# Why can an activated proton transfer become less likely on a hotter surface?

**Question.** I am modelling the first half-reaction of alumina ALD. A trimethylaluminium molecule is trapped as an adduct on a surface hydroxyl at 150 °C. It then either desorbs or takes the hydroxyl's proton and releases methane. Both steps have positive activation energies, yet my reaction probability falls when I raise the temperature, and the fitted activation energy is negative. Is that a mistake? What is the smallest model that shows it, and does the model give the usual precursor-mediated formula exactly?

---

**Answer.** It is not a mistake. The reaction probability measures a competition, so its temperature dependence contains the *difference* of two activation energies. If desorption has the larger one, heating speeds up both steps but speeds up desorption more. One hydroxyl with two states, bare or occupied by an adduct, is enough to show this.

## The one-site model

The reaction scheme is

$$
\mathrm{{*}OH + Al(CH_3)_3(g)} \;\rightleftharpoons\; \mathrm{{*}OH\cdots Al(CH_3)_3} \;\longrightarrow\; \mathrm{{*}OAl(CH_3)_2 + CH_4(g)},
$$

where the asterisk marks the surface. The premises are:

- Molecules arrive at the site at random with mean rate $\nu$.
- An arrival at a bare hydroxyl becomes an adduct at the surface temperature with probability $s_\text{trap}$. Otherwise it returns to the gas.
- An arrival at an occupied site returns to the gas.
- The adduct desorbs with rate constant $k_d=A_d e^{-E_d/RT}$ or transfers the proton with rate constant $k_r=A_r e^{-E_r/RT}$. Proton transfer is irreversible.
- After proton transfer, the site is replaced at once by a bare hydroxyl. This replacement makes a steady state possible, and it is removed again below.

Energies are molar and are measured from the adduct. The quantities $s_\text{trap}$, $A_d$, $A_r$, $E_d$ and $E_r$ do not depend on temperature.

Let $\theta$ be the probability that the site holds an adduct. Then

$$
\frac{d\theta}{dt}=\nu s_\text{trap}(1-\theta)-(k_d+k_r)\theta .
$$

For a site that is bare at $t=0$, the solution is

$$
\theta(t)=\theta_\infty\left(1-e^{-\lambda t}\right),\qquad
\lambda=\nu s_\text{trap}+k_d+k_r,\qquad
\theta_\infty=\frac{\nu s_\text{trap}}{\lambda}.
$$

## The reaction probability

Define $s$ as the number of proton transfers per arrival **at a bare hydroxyl**. In the steady state, transfers occur at rate $k_r\theta_\infty$ and bare-site arrivals at rate $\nu(1-\theta_\infty)$. Since $\theta_\infty/(1-\theta_\infty)=\nu s_\text{trap}/(k_d+k_r)$,

$$
s=\frac{k_r\theta_\infty}{\nu(1-\theta_\infty)}
=s_\text{trap}\frac{k_r}{k_r+k_d}.
$$

Dividing by $k_r$ and inserting the rate constants gives

$$
\boxed{\,s=\frac{s_\text{trap}}{1+\dfrac{A_d}{A_r}\exp\!\left(\dfrac{E_r-E_d}{RT}\right)}\,}
$$

This is the usual precursor-mediated formula for arrival at a bare site, with no approximation beyond the premises. The arrival rate has cancelled. For $N$ identical, independent hydroxyls, the transfer rate and the bare-site arrival rate are both multiplied by $N$, so $s$ is unchanged.

The site replacement is not needed for this result. Follow one adduct formed at $t=0$. It survives to time $t$ with probability $e^{-(k_d+k_r)t}$, so the probability that it ends by proton transfer is

$$
\int_0^\infty k_r e^{-(k_d+k_r)t}\,dt=\frac{k_r}{k_r+k_d}.
$$

Multiplication by $s_\text{trap}$ gives the same $s$. It therefore also holds for each bare-site arrival during a pulse that consumes the hydroxyls.

## Where the negative activation energy comes from

Define the apparent activation energy of $s$ by

$$
E_s=-R\frac{d\ln s}{d(1/T)}=RT^2\frac{d\ln s}{dT}.
$$

Write $q=k_d/k_r$, so that $\ln s=\ln s_\text{trap}-\ln(1+q)$. Because $dq/dT=-q(E_r-E_d)/(RT^2)$,

$$
E_s=(E_r-E_d)\frac{q}{1+q}
=(E_r-E_d)\left(1-\frac{s}{s_\text{trap}}\right).
$$

When desorption dominates, $q\gg1$ and

$$
s\simeq s_\text{trap}\frac{A_r}{A_d}\exp\!\left(-\frac{E_r-E_d}{RT}\right),\qquad
E_s\simeq E_r-E_d .
$$

The full expression for $E_s$ separates two questions:

1. **The sign** is that of $E_r-E_d$ at every temperature. If $E_r<E_d$, then $s$ falls on heating even where proton transfer is the faster step.
2. **The size** depends on the competition. The factor $q/(1+q)$ goes to 0 when proton transfer dominates and to 1 when desorption dominates.

A negative $E_s$ together with dominant desorption also requires something of the prefactors. The condition $k_d>k_r$ means $A_d/A_r>e^{(E_d-E_r)/RT}$. For $E_d>E_r$ the right-hand side exceeds 1, so $A_d$ must exceed $A_r$. The two rate constants are then equal at

$$
T_\times=\frac{E_d-E_r}{R\ln(A_d/A_r)},
$$

and desorption is the faster step above $T_\times$.

There is also a picture in terms of energy levels. Suppose that trapping has no barrier and that the Arrhenius energies are differences of potential energy. Then $E_d$ is the depth of the adduct well, and $E_r-E_d$ is the height of the proton-transfer barrier relative to the separated molecule and surface. A negative value places that barrier top below the separated reactants. The step out of the adduct still costs $E_r>0$.

## Numbers at 150 °C

All kinetic parameters here are assumed, so the results belong to the model and are not measured properties of trimethylaluminium on alumina:

| Assumed parameter | Value |
|---|---:|
| $s_\text{trap}$ | 0.5 |
| $\nu$ | 10⁴ s⁻¹ per site |
| $A_d$ | 10¹⁶ s⁻¹ |
| $A_r$ | 10¹² s⁻¹ |
| $E_d$ | 80 kJ/mol |
| $E_r$ | 60 kJ/mol |

At $T=$ 423.15 K the rate constants are $k_d=$ 1.33 × 10⁶ s⁻¹ and $k_r=$ 3.92 × 10⁴ s⁻¹. Their ratio is $q=$ 34.0, so desorption dominates. The boxed formula gives

$$s=\frac{s_\text{trap}}{1+q},$$

which is 0.0143. The apparent activation energy is −19.4 kJ/mol, compared with the limiting value $E_r-E_d=$ −20 kJ/mol.

The desorption-dominated expression gives $s\simeq$ 0.0147. It is too high by the fraction $1/q$, here 2.94 %, because it omits the 1 in the denominator $1+q$.

For these parameters $T_\times=$ 261 K. The surface at 150 °C is above that temperature, in agreement with $k_d>k_r$.

## Which arrivals are you counting?

If you divide by **all** arrivals, including those at occupied sites, you obtain a different probability:

$$
\bar s=\frac{k_r\theta_\infty}{\nu}=s(1-\theta_\infty)
=\frac{s_\text{trap}k_r}{k_d+k_r+\nu s_\text{trap}} .
$$

It approaches $s$ when $\nu s_\text{trap}\ll k_d+k_r$, that is, when the site is mostly bare. Differentiation at fixed $\nu$ gives its apparent activation energy,

$$
E_{\bar s}=E_r-\frac{k_dE_d+k_rE_r}{k_d+k_r+\nu s_\text{trap}} .
$$

This is negative when

$$
k_d(E_d-E_r)>\nu s_\text{trap}E_r .
$$

So $E_r<E_d$ is enough to make $s$ fall on heating, but $\bar s$ falls only if desorption also clears the site fast enough. The same parameters at three temperatures show the difference:

| Temperature (°C) | $\theta_\infty$ | $s$ | $E_s$ (kJ/mol) | $\bar s$ | $E_{\bar s}$ (kJ/mol) |
|---:|---:|---:|---:|---:|---:|
| 50 | 0.785 | 0.0730 | −17.1 | 0.0157 | 43.4 |
| 150 | 0.00363 | 0.0143 | −19.4 | 0.0142 | −19.1 |
| 250 | 4.81 × 10⁻⁵ | 0.00492 | −19.8 | 0.00492 | −19.8 |

At 50 °C the site is occupied more than half the time, and $E_{\bar s}$ is positive although $E_s$ is negative. Heating then raises $\bar s$ because it speeds up proton transfer, which outweighs the faster desorption. For $E_d>E_r$, the maximum of $\bar s$ lies where the two sides of the inequality are equal:

$$
T_\text{max}=\frac{E_d}{R\ln\!\left[\dfrac{A_d(E_d-E_r)}{\nu s_\text{trap}E_r}\right]},
$$

provided the argument of the logarithm exceeds 1. Here it is 80.3 °C. At 150 °C the surface is on the falling side, and $\theta_\infty=$ 0.00363 makes $\bar s$ smaller than $s$ by 0.363 %.

The reaction probability, counted per bare-site arrival ($s$) and per arrival of any kind ($\bar s$), is plotted on a logarithmic scale against the surface temperature, with $\nu=$ 10⁴ s⁻¹ and the other assumed parameters held at their values in the table. Over the whole range shown $s$ falls on heating, whereas $\bar s$ first rises, passes its maximum at the marked temperature of 80.3 °C and then falls, merging with $s$ as the site empties.

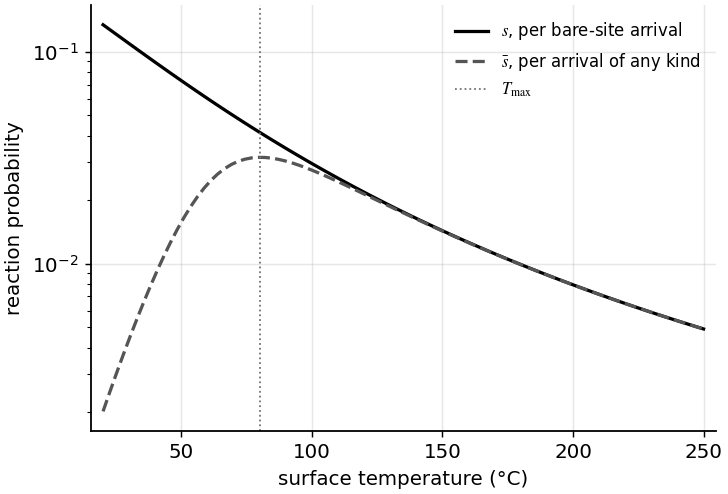

One more correction enters if you fit a **rate** instead of a probability. The reaction rate per bare hydroxyl is $\nu s$. For an ideal gas at fixed precursor pressure and at the surface temperature, $\nu\propto T^{-1/2}$, which adds $-RT/2$ to $E_s$. At 150 °C this is −1.76 kJ/mol.

## Answer to your two questions

The one-site model reproduces the precursor-mediated formula exactly, at any arrival rate, when $s$ is counted per arrival at a bare hydroxyl. Your negative activation energy means that desorption gains more from heating than proton transfer does. In the desorption-dominated limit its value is $E_r-E_d$; in general it is that difference multiplied by the fraction of adducts that desorb.